# Compliance constants of a three-atom Si–O–Si bridge

## Model and conventions

I want two coordinates that keep their definitions while a third is redefined, so that I can follow both a diagonal and an off-diagonal compliance. That takes three internal coordinates, the number a bent triatomic has. As a model of a bridge in a gate oxide I take a free Si–O–Si unit with equal equilibrium bond lengths $\ell$ and equilibrium angle $0<\theta<\pi$.

My first coordinate set, set I, is $q_1=\Delta\ell_1$, $q_2=\Delta\ell_2$, $q_3=\ell\,\Delta\theta$. All three are lengths, so all force constants are in N/m. I measure the energy from equilibrium and work to second order in the displacements:

$$V=\tfrac12\,q^{\mathsf T}Fq,\qquad F=\begin{pmatrix}f&g&h\\ g&f&h\\ h&h&k\end{pmatrix}.$$

The angle and the constants $f,g,h,k$ are assumed parameters of the model. I require $F$ to be positive definite and define the compliance matrix as $C=F^{-1}$.

The *rigid* constant $F_{ii}$ is the curvature of $V$ along $q_i$ with the other coordinates held at zero. The *relaxed* constant is the curvature along $q_i$ when the other coordinates take the values that minimize $V$.

## Relaxing the bridge

I abbreviate

$$u=f-\frac{h^2}{k},\qquad v=g-\frac{h^2}{k},\qquad K=u-\frac{v^2}{u}.$$

Completing the square first in $q_3$ and then in $q_2$ gives

$$V=\tfrac12 Kq_1^2+\tfrac12 u\left(q_2+\frac{v}{u}\,q_1\right)^2+\tfrac12 k\left(q_3+\frac{h}{k}(q_1+q_2)\right)^2. \tag{1}$$

Positive definiteness therefore means $k>0$ and $u>|v|$. At fixed $q_1$ the energy is lowest when both brackets vanish. The relaxed constant of bond 1 is then $K$, and the other coordinates follow as

$$\frac{q_2}{q_1}=-\frac{v}{u},\qquad \frac{q_3}{q_1}=-\frac{h\,(u-v)}{k\,u}. \tag{2}$$

Separately, I invert $F$. The combination $q_1-q_2$ decouples by symmetry and leaves a two-by-two block of determinant $k(u+v)$, from which

$$C_{11}=C_{22}=\frac{u}{u^2-v^2},\qquad C_{12}=-\frac{v}{u^2-v^2},$$

$$C_{13}=C_{23}=-\frac{h}{k(u+v)},\qquad C_{33}=\frac1k+\frac{2h^2}{k^2(u+v)}. \tag{3}$$

Comparison with (1) and (2) shows that $1/C_{11}=K$ and that the two responses are $C_{12}/C_{11}$ and $C_{13}/C_{11}$.

## Redefining the third coordinate

I keep both bond stretches and replace the bend by

$$q_3'=b\,\bigl[q_3+t\,(q_1+q_2)\bigr],\qquad b\neq0. \tag{4}$$

Any real $t$ gives an invertible transformation $q'=Aq$. One member of this family is the change in the Si···Si distance $d$. Linearizing the cosine rule for $d$ gives

$$\Delta d=\sin(\theta/2)\,(q_1+q_2)+\cos(\theta/2)\,q_3,$$

so $b=\cos(\theta/2)$ and $t=\tan(\theta/2)$. I call $(q_1,q_2,\Delta d)$ set II. In the chain rule for the force constants, the second-order part of the coordinate change multiplies first derivatives of $V$. These vanish at equilibrium, so the linear relation suffices.

Substituting $q_3=q_3'/b-t(q_1+q_2)$ into $V$ gives a matrix $F'$ of the same pattern as $F$, with

$$f'=f-2ht+kt^2,\qquad g'=g-2ht+kt^2,$$

$$h'=\frac{h-kt}{b},\qquad k'=\frac{k}{b^2}. \tag{5}$$

The rigid bond constant has changed from $f$ to $f'$ although the bond coordinate and the potential are the same: in set I the bond is stretched at fixed angle, in set II at fixed Si···Si distance.

From (5), $h'^2/k'=h^2/k-2ht+kt^2$, and hence

$$f'-\frac{h'^2}{k'}=u,\qquad g'-\frac{h'^2}{k'}=v.$$

By (3), $C_{11}$, $C_{22}$ and $C_{12}$ are functions of $u$ and $v$, so they are independent of $t$ and $b$. The element that involves the redefined coordinate becomes $C'_{13}=b\,(t-h/k)/(u+v)$. Dividing it by $C_{11}$ gives the same value as inserting (2) into (4), so both sets describe the same relaxed motion.

The gap between the rigid and relaxed constants is a sum of two non-negative terms:

$$f'-K=k\left(t-\frac{h}{k}\right)^2+\frac{v^2}{u}\;\ge\;0. \tag{6}$$

The first term is removed by releasing the third coordinate, and the second by then releasing the other bond. By choosing $t$ I can give $f'$ any value from $u$ upward without altering the potential.

To close the remaining gap I redefine the second coordinate as well. Set III consists of $q_1$ and the two brackets of (1). Its force matrix is $\mathrm{diag}(K,u,k)$, so its rigid and relaxed bond constants coincide.

## Numbers

I assume $f$ = 500 N/m, $g$ = 60 N/m, $h$ = 20 N/m, $k$ = 30 N/m and $\theta$ = 140°. These give $u$ = 486.7 N/m, $v$ = 46.7 N/m and, for set II, $t$ = 2.75. For each column below I invert that set's own force matrix; $r$ denotes the second and third coordinates together. All values belong to the model.

| Quantity | Set I | Set II | Set III |
|---|---|---|---|
| $F_{11}$ (N/m) | 500.0 | 616.6 | 482.2 |
| $F_{12}$ (N/m) | 60.0 | 176.6 | 0 |
| $F_{1r}F_{rr}^{-1}F_{r1}$ (N/m) | 17.8 | 134.4 | 0 |
| $1/C_{11}$ (N/m) | 482.2 | 482.2 | 482.2 |
| $C_{12}/C_{11}$ | −0.0959 | −0.0959 | 0 |
| $C_{13}/C_{11}$ | −0.603 | 0.643 | 0 |

The rigid constant exceeds the relaxed one by 3.7% in set I and by 27.9% in set II. The value of $1/C_{11}$ is common to all three sets, which share $q_1$. The ratio $C_{12}/C_{11}$ is common to sets I and II, which also share $q_2$.

The rigid constant $f'$ traces a parabola as $t$ in (4) is varied at the assumed $f$, $g$, $h$ and $k$, while the relaxed constant stays at $K$ = 482.2 N/m. Sets I and II are two points on this parabola, at $t=0$ and $t$ = 2.75. Even its minimum, $f'=u$ at $t=h/k$ = 0.667, lies above $K$ by $v^2/u$ = 4.5 N/m, the part of the gap (6) that is removed by releasing the other bond.

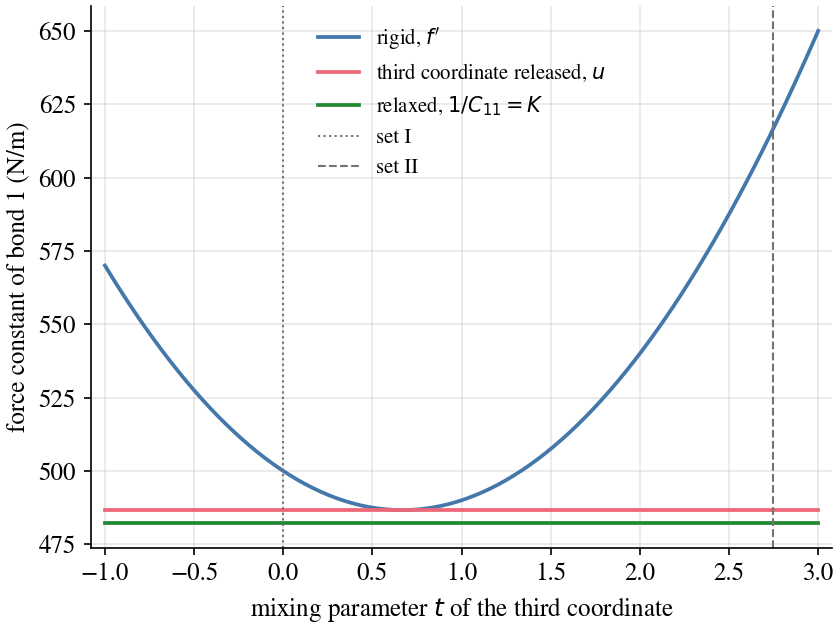

The signs show that stretching one bond of this model shortens the other, closes the angle and increases the Si···Si distance.

## The spectrum in the two sets

By Wilson's GF method, the squared harmonic angular frequencies are the eigenvalues of $GF$, where the vibrational kinetic energy is $\tfrac12\dot q^{\mathsf T}G^{-1}\dot q$. With $\mu$ denoting an inverse atomic mass, set I has

$$G_{11}=G_{22}=\mu_{\rm Si}+\mu_{\rm O},\qquad G_{12}=\mu_{\rm O}\cos\theta,$$

$$G_{13}=G_{23}=-\mu_{\rm O}\sin\theta,\qquad G_{33}=2\mu_{\rm Si}+2\mu_{\rm O}(1-\cos\theta).$$

Under $q'=Aq$ the matrices become $G'=AGA^{\mathsf T}$ and $F'=A^{-\mathsf T}FA^{-1}$. Thus $G'F'=A(GF)A^{-1}$ has the same eigenvalues as $GF$, and the frequencies cannot single out $f$ or $f'$ as the constant of the bond.

With masses of 28 amu for Si and 16 amu for O, sets I and II both give the wavenumbers $\omega/2\pi c$ = 340, 676 and 1045 cm⁻¹. The highest is the antisymmetric stretch $q_1-q_2$, for which

$$\omega_a^2=(G_{11}-G_{12})(f-g)=\frac{G_{11}-G_{12}}{C_{11}-C_{12}}.$$

Given the masses and the angle, this frequency fixes the invariant difference $C_{11}-C_{12}$.

## Comparison with the general statement

I now take any complete, nonredundant set of internal coordinates at a stationary point with positive definite $F$, again to second order. For a smooth change of coordinates with invertible Jacobian $A$, inverting $F'=A^{-\mathsf T}FA^{-1}$ gives

$$C'=ACA^{\mathsf T},\qquad C'_{ij}=\sum_{m,n}A_{im}C_{mn}A_{jn}. \tag{7}$$

This element contains rows $i$ and $j$ of $A$ and no other row. Those rows are the first-order definitions of the two coordinates, including their scale. For a given potential, $C_{ij}$ is therefore unchanged by any admissible redefinition of the remaining coordinates. In the model, (4) alters the third row and leaves the upper two-by-two block of $C$ intact.

Next I minimize $V$ at fixed $q_i$. With a Lagrange multiplier $\lambda$ and the unit vector $e_i$, the condition is $Fq=\lambda e_i$, so $q_j=\lambda C_{ji}$ and $\lambda=q_i/C_{ii}$. Since $C$ is symmetric,

$$\frac{q_j}{q_i}=\frac{C_{ij}}{C_{ii}},\qquad V_{\min}=\frac{q_i^2}{2C_{ii}}, \tag{8}$$

of which (2) and $V_{\min}=Kq_1^2/2$ are the three-coordinate case.

I can reach the same minimum by collecting the remaining coordinates in a vector $q_r$ and completing the square:

$$V=\tfrac12\left(F_{ii}-F_{ir}F_{rr}^{-1}F_{ri}\right)q_i^2+\tfrac12\,w^{\mathsf T}F_{rr}\,w,\qquad w=q_r+F_{rr}^{-1}F_{ri}\,q_i .$$

The block $F_{rr}$ is a principal submatrix of a positive definite matrix, so it and its inverse are positive definite. The minimum lies at $w=0$, and comparison with (8) gives

$$\frac{1}{C_{ii}}=F_{ii}-F_{ir}F_{rr}^{-1}F_{ri}\;\le\;F_{ii}, \tag{9}$$

with equality if and only if $F_{ri}=0$. Equation (6) is the subtracted term of (9) in closed form.

Adopting the components of $w$ as the remaining coordinates removes their coupling to $q_i$, as set III does in the model. The relaxed constant $1/C_{ii}$ is therefore the smallest value that the rigid constant $F_{ii}$ takes over all complete, nonredundant coordinate sets containing $q_i$.